# Compton edges in an undulator: dropping the light-wave assumption

Take $\hbar=c=1$, metric $(+,-,-,-)$, and an electron of mass $m$, charge $-e$ and energy $E=\gamma m$, with $\gamma\gg1$, moving along $+z$. The $n$th kinematic edge is the energy $\omega'$ of a photon emitted along $+z$ when the field supplies $n$ quanta of four-momentum $k$. For the electron's quasi-momentum $q$, define $\Delta=q^0-q_z$; primes mark the final state. Conservation, $q+nk=q'+k'$, gives

$$\Delta'-\Delta=n(k^0-k_z).\qquad(1)$$

## Where the assumption enters

Assume the field is a head-on light wave, $k=\omega(1,0,0,-1)$, linearly polarised with peak vector potential $ma_0/e$. Because $k^2=0$, the Volkov solution applies: $q^2=m^2(1+a_0^2/2)$ and $Q=q^0+q_z\simeq2\gamma m$. With $\Delta=q^2/Q$ and $Q'=Q-2\omega'$, equation (1) yields

$$\omega'_n=\frac{4n\gamma^2\omega}{1+a_0^2/2+4n\gamma\omega/m}.$$

**Predict:** a static undulator of period $\lambda_u$ has $k=(0,0,0,-k_u)$, with $k_u=2\pi/\lambda_u$. If it acts as a light wave with $a_0=K$, where is the edge?

The right side of (1) changes from $2n\omega$ to $nk_u$, so

$$\omega'_n=\frac{2n\gamma^2k_u}{1+K^2/2+2n\gamma k_u/m}.\qquad(2)$$

However, $k^2=-k_u^2$ violates the Volkov condition, so $\Delta$ must be recalculated.

## Dropping the assumption

Model the undulator as infinitely long, with $A_x=(mK/e)\cos k_uz$. Take a spinless, semiclassical electron with zero canonical transverse momentum; $q_z$ is then the average $\langle p_z\rangle$ over one period in $z$.

**Predict:** which conservation laws fix $p_z$?

Energy and canonical transverse momentum are conserved, so $q^0=E$ and

$$p_z=\sqrt{E^2-m^2\mu},\qquad\mu=1+K^2\cos^2k_uz.$$

Expanding the root and averaging gives

$$\Delta(E)=\frac{m^2\mu_1}{2E}+\frac{m^4\mu_2}{8E^3}+O(E^{-5}),$$

$$\mu_1=\langle\mu\rangle=1+\frac{K^2}{2},\qquad\mu_2=\langle\mu^2\rangle=1+K^2+\frac{3K^4}{8}.$$

The photon removes no transverse momentum, so $\Delta'=\Delta(rE)$ with $r=1-\omega'/E$. For $r^2\gamma^2\gg1+K^2$, equation (1) becomes

$$\frac{\mu_1}{2\gamma}\left(\frac1r-1\right)+\frac{\mu_2}{8\gamma^3}\left(\frac1{r^3}-1\right)=\frac{nk_u}{m}.\qquad(3)$$

Keeping the first term alone reproduces (2), with $r_n=1-\omega'_n/E$.

**Predict:** does the second term raise or lower the edge?

Both terms are positive and grow with $\omega'$, so the edge falls. Put $r=r_n+\delta r$ in (3). To first order,

$$\frac{\mu_1\,\delta r}{2\gamma r_n^2}=\frac{\mu_2(1-r_n^3)}{8\gamma^3r_n^3}.$$

Since $\delta\omega'_n/\omega'_n=-\delta r/(1-r_n)$, the first correction is

$$\boxed{\frac{\delta\omega'_n}{\omega'_n}=-\frac{\mu_2}{4\gamma^2\mu_1}\,\frac{1+r_n+r_n^2}{r_n}}$$

For $\omega'_n\ll E$ it tends to $-3\mu_2/(4\gamma^2\mu_1)$, independent of $n$.

## How large is it?

Take $E$ = 8 GeV, $\lambda_u$ = 18 mm and an assumed $K$ = 1.5. In this model $\gamma$ = 1.57 × 10⁴, $\mu_2$ = 5.15, and the intensity red shift divides the recoil-free edge by $\mu_1$ = 2.125. Recoil, the last term in the denominator of (2), lowers it further by the fraction $\omega'_n/E$.

**Predict:** which is larger, recoil or the new correction?

| $n$ | Edge $\omega'_n$ (keV) | Recoil $\omega'_n/E$ | $\delta\omega'_n/\omega'_n$ | $\delta\omega'_n$ (meV) |
|---|---|---|---|---|
| 1 | 15.9 | 1.99 × 10⁻⁶ | −7.41 × 10⁻⁹ | −0.118 |
| 3 | 47.7 | 5.96 × 10⁻⁶ | −7.41 × 10⁻⁹ | −0.353 |
| 5 | 79.4 | 9.93 × 10⁻⁶ | −7.41 × 10⁻⁹ | −0.589 |

In each row the correction is less than a hundredth of the recoil shift. For $\omega'_n\ll E$ the ratio of their magnitudes is $3\mu_2m/(8n\gamma^3k_u)$. It grows as the beam energy falls, and for the fundamental of this undulator it reaches one at $E$ = 1.24 GeV.

The falling line in the figure, the correction $|\delta\omega'_n|/\omega'_n\propto E^{-2}$, cuts across the recoil fractions $\omega'_n/E$, which rise in proportion to $E$ at fixed $\lambda_u$ = 18 mm and $K$ = 1.5. The correction is drawn for $n=1$ but is practically the same for all three edges, whereas recoil grows with $n$. The higher edges therefore cross at lower beam energies, and at 8 GeV recoil dominates for all three.

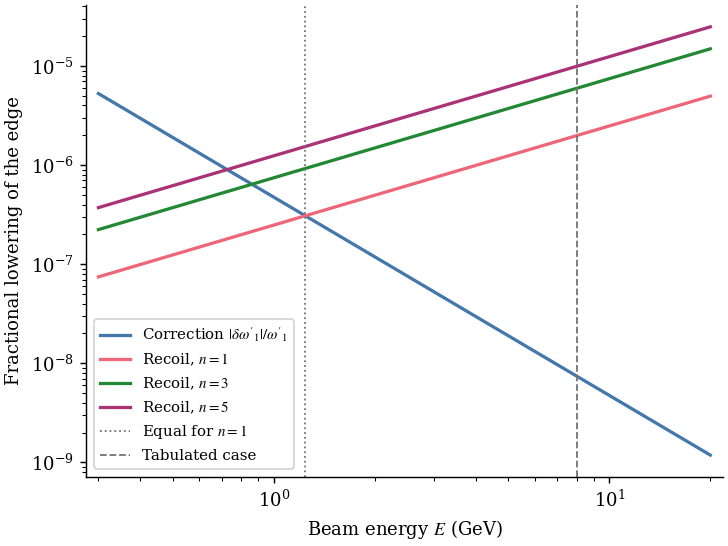

